# Source-line rise between metal straps in a common-ground array

## Problem

In a common-ground NOR array, the sources of the cells on one word line are joined by a resistive source line. A metal strap ties this line to ground once every $m$ cell pitches, and the line has resistance $r$ per pitch. Find the rise of the source potential during a steady read

- (a) when one cell, at position $k$, conducts a current $I$;
- (b) when all cells conduct $I$, including the midpoint value for large $m$;
- (c) for an arbitrary pattern of conducting cells, in the form of bounds;
- (d) when the current of a conducting cell falls linearly with its source potential.

Evaluate the results for one array.

## Premises and conventions

**P1. Geometry.** One section of the source line has nodes $j=0,1,\dots,m$, one pitch apart, with integer $m\ge 2$. The straps are at nodes $0$ and $m$. Each node carries the source of one cell of the selected word line. A cell on a strap node is shared by two adjoining sections, so there are $m$ cells per strap, of which $m-1$ lie at the interior nodes of a section.

**P2. Line.** Adjacent nodes are joined by an ohmic resistance $r>0$, the same for every pitch.

**P3. Straps.** The straps have zero resistance and define the zero of potential. With $V_j$ the potential of node $j$, called its source rise,

$$V_0=V_m=0 .$$

A cell on a strap node therefore sends its current directly into the strap. Currents in other sections cannot change these two boundary values, so each section can be solved by itself.

**P4. Steady state.** No charge accumulates at a node. The selected cell at node $j$ delivers a conventional current $I_j\ge 0$ into the line. Cells on unselected word lines carry no current, and the line does not leak to the substrate.

**P5. Prescribed currents.** In Steps 1 to 5 the currents $I_j$ are given and do not depend on the potentials. Step 6 replaces this premise by a linear cell law.

## Step 1. The node equations

Let $J_j$ be the current in the segment between nodes $j$ and $j+1$, counted positive towards increasing $j$. Ohm's law and P2 give

$$J_j=\frac{V_j-V_{j+1}}{r}.$$

By P4, Kirchhoff's current law holds at each interior node. The current arriving from the left and the cell current together equal the current leaving to the right:

$$J_{j-1}+I_j=J_j .$$

Inserting Ohm's law and multiplying by $r$ gives

$$2V_j-V_{j-1}-V_{j+1}=rI_j,\qquad j=1,\dots,m-1. \tag{1}$$

These are $m-1$ linear equations for $m-1$ unknown potentials.

Their solution is unique. Suppose two solutions belong to the same currents, and call their difference $W_j$. It obeys Eq. (1) with zero on the right, that is,

$$W_{j+1}-W_j=W_j-W_{j-1}.$$

All successive differences are equal, and with $W_0=0$ this means $W_j=jW_1$. The condition $W_m=0$ then forces $W_1=0$, so the two solutions coincide. Any set of potentials that satisfies Eq. (1) and P3 is therefore the solution.

## Step 2. One conducting cell

Let the cell at the interior node $k$ conduct $I$, and let all other cells carry no current. At every interior node other than $k$ the right side of Eq. (1) vanishes. By the argument of Step 1, the potential is then linear in $j$ on each side of $k$. The two straight pieces vanish at the straps and share the value $V_k$:

$$V_j=V_k\,\frac{j}{k}\quad (0\le j\le k),\qquad V_j=V_k\,\frac{m-j}{m-k}\quad (k\le j\le m). \tag{2}$$

The equation at node $k$ remains to be satisfied. From Eq. (2), the drops across the two segments next to that node are

$$V_k-V_{k-1}=\frac{V_k}{k},\qquad V_k-V_{k+1}=\frac{V_k}{m-k}.$$

Their sum is the left side of Eq. (1), so

$$V_k\left(\frac1k+\frac1{m-k}\right)=V_k\,\frac{m}{k(m-k)}=rI .$$

Solving for $V_k$ gives the answer to part (a):

$$\boxed{V_k=I\,r\,\frac{k(m-k)}{m}} \tag{3}$$

The same value follows from combining resistors. The cell reaches ground through $kr$ on the left and through $(m-k)r$ on the right. Both paths end at zero potential, so they are in parallel, with resistance

$$R_k=\frac{kr\,(m-k)r}{kr+(m-k)r}=r\,\frac{k(m-k)}{m},$$

and $V_k=IR_k$. The left strap takes the current $V_k/(kr)=I(m-k)/m$ and the right strap takes $Ik/m$. The two add up to $I$.

To find the position with the largest rise, complete the square:

$$k(m-k)=\frac{m^2}{4}-\left(k-\frac m2\right)^2. \tag{4}$$

For even $m$ the maximum is at $k=m/2$, where $V_k=Irm/4$. For odd $m$ the two nodes nearest the middle have $|k-m/2|=1/2$, and there $V_k=Ir(m^2-1)/(4m)$.

## Step 3. Any set of currents

Inserting Eq. (3) into Eq. (2) gives the rise at node $j$ caused by a current $I$ at node $k$. It has the form $V_j=IrG_{jk}$, with the dimensionless coefficients

$$G_{jk}=\begin{cases}\dfrac{j(m-k)}{m}, & j\le k,\\[2ex] \dfrac{k(m-j)}{m}, & j\ge k.\end{cases} \tag{5}$$

The two branches agree at $j=k$. Exchanging the indexes shows that $G_{jk}=G_{kj}$, and every coefficient between interior nodes is positive.

Equation (1) is linear and the boundary values are zero. A sum of single-cell solutions therefore satisfies Eq. (1) with the sum of their currents, and it also satisfies P3. By uniqueness, the potential for any set of currents is

$$V_j=r\sum_{k=1}^{m-1}G_{jk}\,I_k . \tag{6}$$

## Step 4. All cells conducting

Put $I_k=I$ for all $k$ in Eq. (6). Split the sum at $k=j$, so that each part uses one branch of Eq. (5):

$$V_j=Ir\left[\frac{m-j}{m}\sum_{k=1}^{j}k+\frac{j}{m}\sum_{k=j+1}^{m-1}(m-k)\right].$$

The first sum is the arithmetic series $j(j+1)/2$. In the second, the substitution $l=m-k$ gives the series $1+2+\dots+(m-j-1)$, whose value is $(m-j-1)(m-j)/2$. For $j=m-1$ this sum is empty and the expression correctly gives zero. Taking out the common factor,

$$V_j=Ir\,\frac{j(m-j)}{2m}\,\big[(j+1)+(m-j-1)\big].$$

The bracket equals $m$, so the profile is a parabola:

$$\boxed{V_j=\frac{Ir}{2}\,j(m-j)} \tag{7}$$

Direct substitution confirms it. Equation (7) vanishes at both straps, and

$$2j(m-j)-(j-1)(m-j+1)-(j+1)(m-j-1)=2,$$

so the left side of Eq. (1) equals $Ir$. Each end segment carries $V_1/r=(m-1)I/2$ towards its strap, which is half of the current injected at the interior nodes.

Applying Eq. (4) to Eq. (7) gives the peak rise:

$$V_{\max}=\begin{cases}\dfrac{Ir\,m^2}{8}, & m\text{ even, at } j=\dfrac m2,\\[2ex] \dfrac{Ir\,(m^2-1)}{8}, & m\text{ odd, at } j=\dfrac{m\pm1}{2}.\end{cases} \tag{8}$$

The ratio of $V_{\max}$ to $Irm^2/8$ is $1$ for even $m$ and $1-1/m^2$ for odd $m$. In both cases it tends to $1$, which completes part (b):

$$\boxed{V_{\max}\sim\frac{I\,r\,m^2}{8}\qquad(m\to\infty)} \tag{9}$$

The large-$m$ form also holds if the cells are counted differently. Suppose $N$ cells lie strictly between the straps, with a full pitch between each end cell and its strap. The section then has $N+1$ segments, and Eqs. (3), (7) and (8) apply with $m=N+1$. The ratio of the peak rise to $IrN^2/8$ is $(1+1/N)^2$ for odd $N$ and $1+2/N$ for even $N$, and both tend to $1$.

## Step 5. Dependence on the stored pattern

Let the cell being read sit at the interior node $j$ and conduct $I$. Let each of the other cells carry a current between $0$ and $I$, according to its stored state and to whether its bit line is driven.

All coefficients in Eq. (6) are positive, so $V_j$ increases with each of the other currents. Its smallest value occurs when they are all zero, which is Eq. (3). Its largest value occurs when they all equal $I$, which is Eq. (7). The answer to part (c) is

$$Ir\,\frac{j(m-j)}{m}\;\le\;V_j\;\le\;Ir\,\frac{j(m-j)}{2}. \tag{10}$$

The upper bound is $m/2$ times the lower bound at every interior position. At the midpoint of a section with even $m$, the width of this interval is

$$\Delta V=\frac{Irm^2}{8}-\frac{Irm}{4}=\frac{Ir\,m(m-2)}{8}. \tag{11}$$

This is the range over which the other cells can move the source potential of the cell being read.

For even $m$, Eqs. (8) and (10) also give a rule for the strap spacing. The rise stays at or below a chosen limit $V_{\lim}$, for every position and pattern, if and only if

$$m\le\sqrt{\frac{8V_{\lim}}{Ir}} .$$

## Step 6. Cell current that depends on the source rise

Hold the word line, the bit lines and the substrate at fixed potentials. A rise $V_j$ then lowers both the gate–source and the drain–source voltage of cell $j$ by $V_j$. In place of P5, take as the model of a conducting cell

$$I_j=I-gV_j, \tag{12}$$

where $I$ is now the current with a grounded source and $g>0$ is a constant conductance. A nonconducting cell still carries no current. Equations (1) and (6) remain valid for the currents that actually flow, because they follow from P1 to P4.

**One conducting cell.** The relation $V_k=R_kI_k$ becomes $V_k=R_k(I-gV_k)$, so

$$V_k=\frac{IR_k}{1+gR_k},\qquad I_k=\frac{I}{1+gR_k}. \tag{13}$$

**All cells conducting.** Substitute $V_j=(I-I_j)/g$ into Eq. (1). The constant terms cancel and leave

$$I_{j-1}+I_{j+1}=(2+gr)\,I_j,\qquad I_0=I_m=I .$$

Define $\theta>0$ by

$$\cosh\theta=1+\frac{gr}{2}.$$

The addition theorems give $\cosh(x+\theta)+\cosh(x-\theta)=2\cosh\theta\cosh x$, and the same relation with $\sinh$ of $x$ and of $x\pm\theta$. The general solution of the second-order recurrence is therefore

$$I_j=A\cosh\!\big[\theta(j-m/2)\big]+B\sinh\!\big[\theta(j-m/2)\big].$$

Subtracting the two end conditions gives $B=0$, and either one then gives $A=I/\cosh(\theta m/2)$. Together with Eq. (13), the answer to part (d) is

$$I_j=I\,\frac{\cosh[\theta(j-m/2)]}{\cosh(\theta m/2)},\qquad V_j=\frac{I}{g}\left\{1-\frac{\cosh[\theta(j-m/2)]}{\cosh(\theta m/2)}\right\}. \tag{14}$$

Since $|j-m/2|\le m/2$, these currents obey $0<I_j\le I$, in agreement with P4.

**Error of the prescribed-current result.** Write $V_j^{(0)}$ for the parabola of Eq. (7). Because $I_k\le I$ and the coefficients $G_{jk}$ are positive, Eq. (6) gives $V_j\le V_j^{(0)}\le Irm^2/8$. Equation (12) then gives $I_k\ge I(1-\varepsilon)$ for every cell, where

$$\varepsilon=\frac{g\,r\,m^2}{8}.$$

Using this lower bound in Eq. (6) yields

$$(1-\varepsilon)\,V_j^{(0)}\le V_j\le V_j^{(0)} . \tag{15}$$

Under the cell law (12), Eq. (7) is thus an upper bound, and the rise lies below it by at most the fraction $\varepsilon$. Equations (7) and (8) are recovered as $\varepsilon\to0$.

## Numerical illustration

Take $m=$ 16 cells per strap, arranged as in P1, and $r=$ 50 Ω per pitch. For the model cell, assume a read current $I=$ 20 µA and a conductance $g=$ 50 µA/V. The values below belong to this model.

The voltage scale is $Ir=$ 1 mV, and $gr=$ 0.00250 gives $\theta=$ 0.0500. The profiles are symmetric under $j\to m-j$, so the table lists positions from one strap to the midpoint.

| Position $j$ | Cell $j$ alone, Eq. (3), in mV | All cells, Eq. (7), in mV | All cells with the linear law, Eq. (14), in mV |
|---|---|---|---|
| 1 | 0.938 | 7.50 | 7.10 |
| 2 | 1.75 | 14 | 13.2 |
| 4 | 3 | 24 | 22.6 |
| 6 | 3.75 | 30 | 28.1 |
| 8 | 4 | 32 | 30.0 |

**Prescribed currents.** The midpoint cell sees $R_{m/2}=rm/4=$ 200 Ω to ground. Conducting alone, it raises its source by $Irm/4=$ 4 mV. With all cells conducting, the midpoint rises by $Irm^2/8=$ 32 mV, which is $m/2=$ 8 times as much. By Eq. (11), the state of the other cells moves this source potential over a range of 28 mV.

**Linear cell law.** Here $\varepsilon=$ 0.0800, so Eq. (15) places the midpoint rise with all cells conducting between 29.4 mV and 32 mV. Equation (14) gives 30.0 mV, inside this interval. The midpoint cell delivers 19.8 µA when it conducts alone, by Eq. (13), and 18.5 µA when all cells conduct, by Eq. (14). The source-line rise thus lowers its read current from the grounded-source value by 0.990 % in the first case and by 7.50 % in the second.

The gap between the two prescribed-current curves, Eqs. (3) and (7), is the range over which the other cells can move the source of cell $j$, and it widens from zero at the straps to 28 mV at the midpoint. The rise is plotted against position for $m=$ 16 and $Ir=$ 1 mV, with smooth lines drawn through the values at integer $j$. With all cells conducting, the linear cell law with $g=$ 50 µA/V lowers the profile only slightly, from 32 mV to 30.0 mV at its peak.

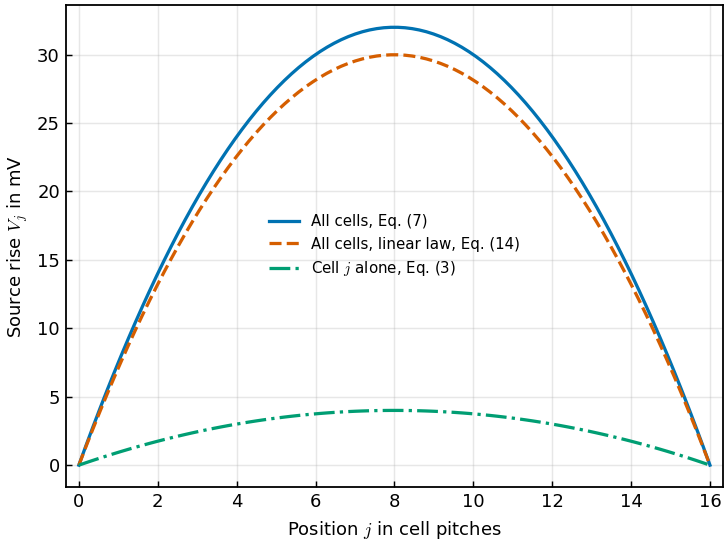

